## How much iron can leave FeO as Fe(acac)₃?

**Student:** I want to etch FeO with acetylacetone vapour. I write the molecule as Hacac and its anion as acac⁻. If Fe(acac)₃ is volatile and I keep dosing, why shouldn't all the iron leave?

**Lecturer:** Count oxidation states. The oxide holds iron(II), and the molecule that leaves holds iron(III). Each atom that leaves has lost one more electron than it had in the oxide, and something must take that electron. Let me state the premises for a general metal M.

1. The metal starts with mean oxidation state $q>0$. Each metal atom either leaves in state $z>q$ or stays in the solid.
2. The metal that stays has oxidation states of zero or above. State zero means metal.
3. Nothing but M changes its oxidation state. Oxygen stays at $-2$, the acidic hydrogen at $+1$, and the ligand stays intact with charge $-1$.
4. The whole system, with all reagents consumed and all products formed, is neutral at the start and at the end.

**Student:** Then give me the balance, not a slogan about electrons.

**Lecturer:** Let there be $N$ metal atoms, and let $S$ be the sum of the oxidation states and charges of everything else. Neutrality at the start says

$$Nq+S=0 .$$

At the end a fraction $f$ of the metal has left. Of the rest, a fraction $r_j$ of the original atoms sits in state $s_j$, so that $f+\sum_j r_j=1$. By premise 3 the sum $S$ is unchanged, and neutrality at the end says

$$N\Big(fz+\sum_j r_js_j\Big)+S=0 .$$

Subtract the two equations and divide by $N$:

$$fz+\sum_j r_js_j=q. \qquad (1)$$

By premise 2 each term $r_js_j$ is at least zero. Hence $fz\le q$, and

$$\boxed{\,f\le \frac{q}{z},\qquad 1-f\ge 1-\frac{q}{z}\,} \qquad (2)$$

At least the fraction $1-q/z$ stays in the solid.

**Student:** Stays as what? You haven't shown that it is metal.

**Lecturer:** Take the limiting case first. If $f=q/z$, equation (1) leaves $\sum_j r_js_j=0$. A sum of non-negative terms vanishes when each term vanishes, so every state that is occupied in the residue has $s_j=0$. At the limit the whole residue is metal, and its fraction is $1-q/z$.

The converse holds too. If the residue is all metal, the sum in (1) is zero and $f=q/z$.

**Student:** And if I stop before the limit?

**Lecturer:** Then the residue still holds some oxidised metal, and the metallic fraction $m$ depends on what that is. Suppose it is unreacted oxide, all in state $q$, with fraction $u$. The atom count and equation (1) read

$$m+u=1-f,\qquad uq=q-fz .$$

The second gives $u=1-fz/q$. Putting this into the first gives

$$m=1-f-1+\frac{fz}{q}=\frac{f(z-q)}{q}. \qquad (3)$$

This starts from zero at $f=0$ and reaches $1-q/z$ at $f=q/z$. So $1-q/z$ is a lower bound on what stays behind, and it becomes the amount of metal once no oxidised metal remains.

The metal line rises to meet the line for all iron in the solid exactly where the unreacted oxide runs out, at $f=2/3$. The lines show the fractions $m$, $u$ and $1-f$ for FeO, with $q=2$ and $z=3$ held fixed and only metal and unreacted oxide in the residue.

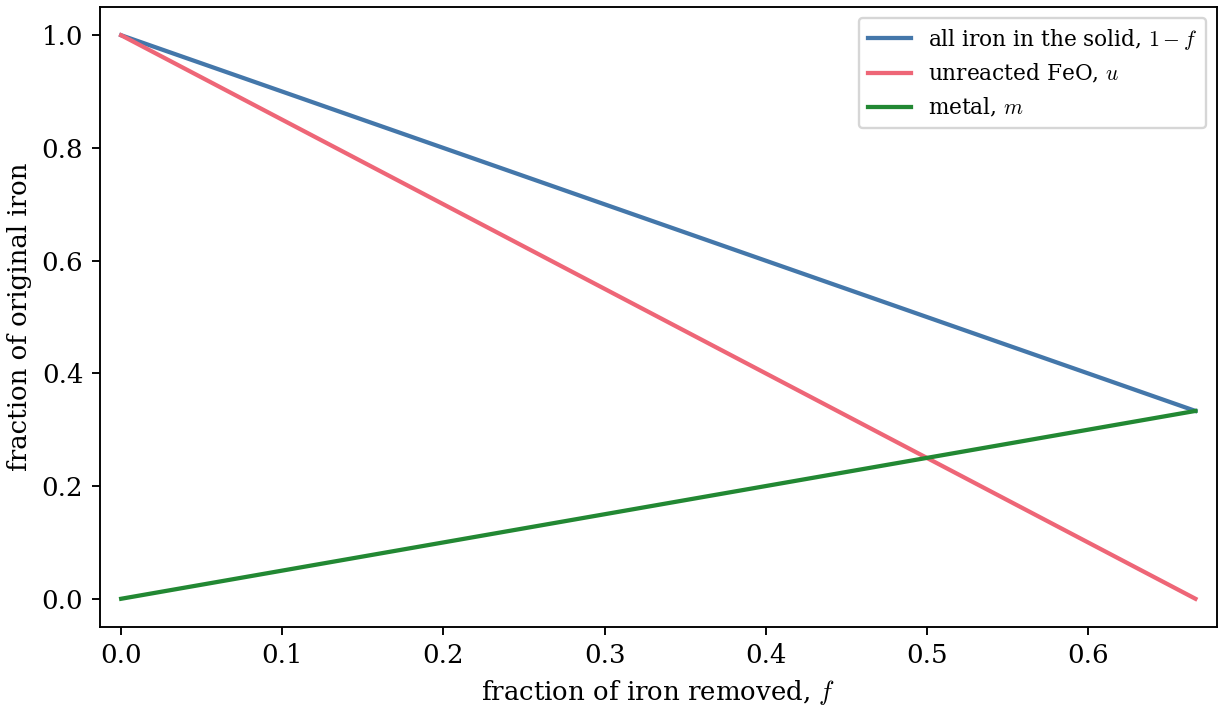

**Student:** Iron could also stay behind as iron(III) in the solid. Doesn't that spoil (3)?

**Lecturer:** It changes the count, so let's do it for $q=2$, $z=3$. Let $w$ be the fraction left in the solid as iron(III), $u$ the fraction left as iron(II), and $m$ the metal:

$$m+u+w=1-f,\qquad 2u+3w=2-3f .$$

From the second, $u=1-\tfrac32(f+w)$. The first then gives

$$m=1-f-w-u=\frac{f+w}{2}. \qquad (4)$$

Two iron(III) atoms cost one metal atom, whether the iron(III) is in the vapour or in the solid. With $w=0$ this is equation (3). With $w>0$ there is more metal for the same $f$.

**Student:** An inequality can be loose. Can the atoms really be balanced at $f=q/z$?

**Lecturer:** Write the oxide as $\mathrm{MO}_{q/2}$ and the reagent as HL, where L carries charge $-1$. Per metal atom,

$$\mathrm{MO}_{q/2}+q\,\mathrm{HL}\rightarrow \frac qz\,\mathrm{ML}_z+\Big(1-\frac qz\Big)\mathrm{M}+\frac q2\,\mathrm{H_2O}. \qquad (5)$$

Check each count. The metal gives $q/z+1-q/z=1$. The ligand gives $(q/z)\,z=q$. The acidic hydrogen gives $2\cdot q/2=q$, and the oxygen gives $q/2$. For FeO, multiplied by three, this is

$$3\,\mathrm{FeO}+6\,\mathrm{Hacac}\rightarrow 2\,\mathrm{Fe(acac)_3}+\mathrm{Fe}+3\,\mathrm{H_2O}.$$

So the balances permit equality in (2), and no smaller bound follows from them. They say nothing about whether the reaction runs: free energies and rates are not among the premises.

**Student:** Then I'll cheat. I stop, purge, and dose again. The second dose gets its own quota.

**Lecturer:** It does, but the quota is set by the residue. After a first dose that removed $f_1$, equation (1) gives the mean state of the metal left behind:

$$s_1=\frac{q-f_1z}{1-f_1}.$$

The bound applied to the second dose lets at most $s_1/z$ of this residue leave. The total is then at most

$$f_1+(1-f_1)\frac{s_1}{z}=f_1+\frac{q-f_1z}{z}=\frac qz .$$

The first dose drops out. Repeating the argument covers any number of doses under the same premises.

**Student:** What about the protons in Hacac? They could take the electrons and leave as H₂.

**Lecturer:** That would break premise 3, because hydrogen would go from $+1$ to $0$. Let outside oxidants, protons included, take $x$ electrons per original metal atom. The right side of (1) becomes $q+x$, and the same argument gives

$$f\le\min\Big(1,\frac{q+x}{z}\Big). \qquad (6)$$

Complete removal means $f=1$ with no residue, so $x=z-q$. Each H₂ formed from protons accounts for two electrons, which makes $(z-q)/2$ molecules of H₂ per metal atom. For FeO,

$$\mathrm{FeO}+3\,\mathrm{Hacac}\rightarrow\mathrm{Fe(acac)_3}+\mathrm{H_2O}+\tfrac12\,\mathrm{H_2}.$$

If O₂ is the oxidant instead and ends as water, each molecule takes four electrons, and $(z-q)/4$ molecules are needed per metal atom.

**Student:** So the limit belongs to the closed redox balance, not to the volatility of Fe(acac)₃. Put numbers on it. I have a film 10 nm thick.

**Lecturer:** We assume a uniform film of composition FeO with the density of the perfect rock-salt crystal. The compiled lattice constant is 4.334 Å (Kolorenč 2008). The cubic cell has iron on eight corners, each shared by eight cells, and on six faces, each shared by two. That makes $8/8+6/2=4$ iron atoms. For thickness $d$ and lattice constant $a$, the iron per area is

$$n=\frac{4d}{a^3},$$

which is 4.91 × 10¹⁶ $\mathrm{cm^{-2}}$. With $q=2$ and $z=3$, the split at the limit is:

| Iron at the limit | Fraction | Atoms per area ($\mathrm{cm^{-2}}$) |
|---|---|---|
| leaves as Fe(acac)₃, at most | 2/3 | 3.28 × 10¹⁶ |
| stays as metal | 1/3 | 1.64 × 10¹⁶ |

**Student:** Could I recognise the limit by weighing the film?

**Lecturer:** Yes, within this model. Take atomic masses of 55.845 amu for iron and 15.999 amu for oxygen. The film starts with a mass per area of

$$\sigma_0=n(m_\mathrm{Fe}+m_\mathrm{O}),$$

or 0.0586 $\mathrm{g\,m^{-2}}$. At the limit all the oxygen has gone into water and one third of the iron remains:

$$\sigma_\mathrm{end}=\frac{n\,m_\mathrm{Fe}}{3},$$

or 0.0152 $\mathrm{g\,m^{-2}}$.

**Student:** That is a fraction 0.259 of the starting mass, less than one third.

**Lecturer:** Because the starting mass includes the oxygen and the final mass does not. In atoms, one third of the iron is still there, as metal. To remove that as well, an outside oxidant must take one electron per original iron atom. With O₂ that is $n/4$, or 1.23 × 10¹⁶ molecules per $\mathrm{cm^2}$ of film.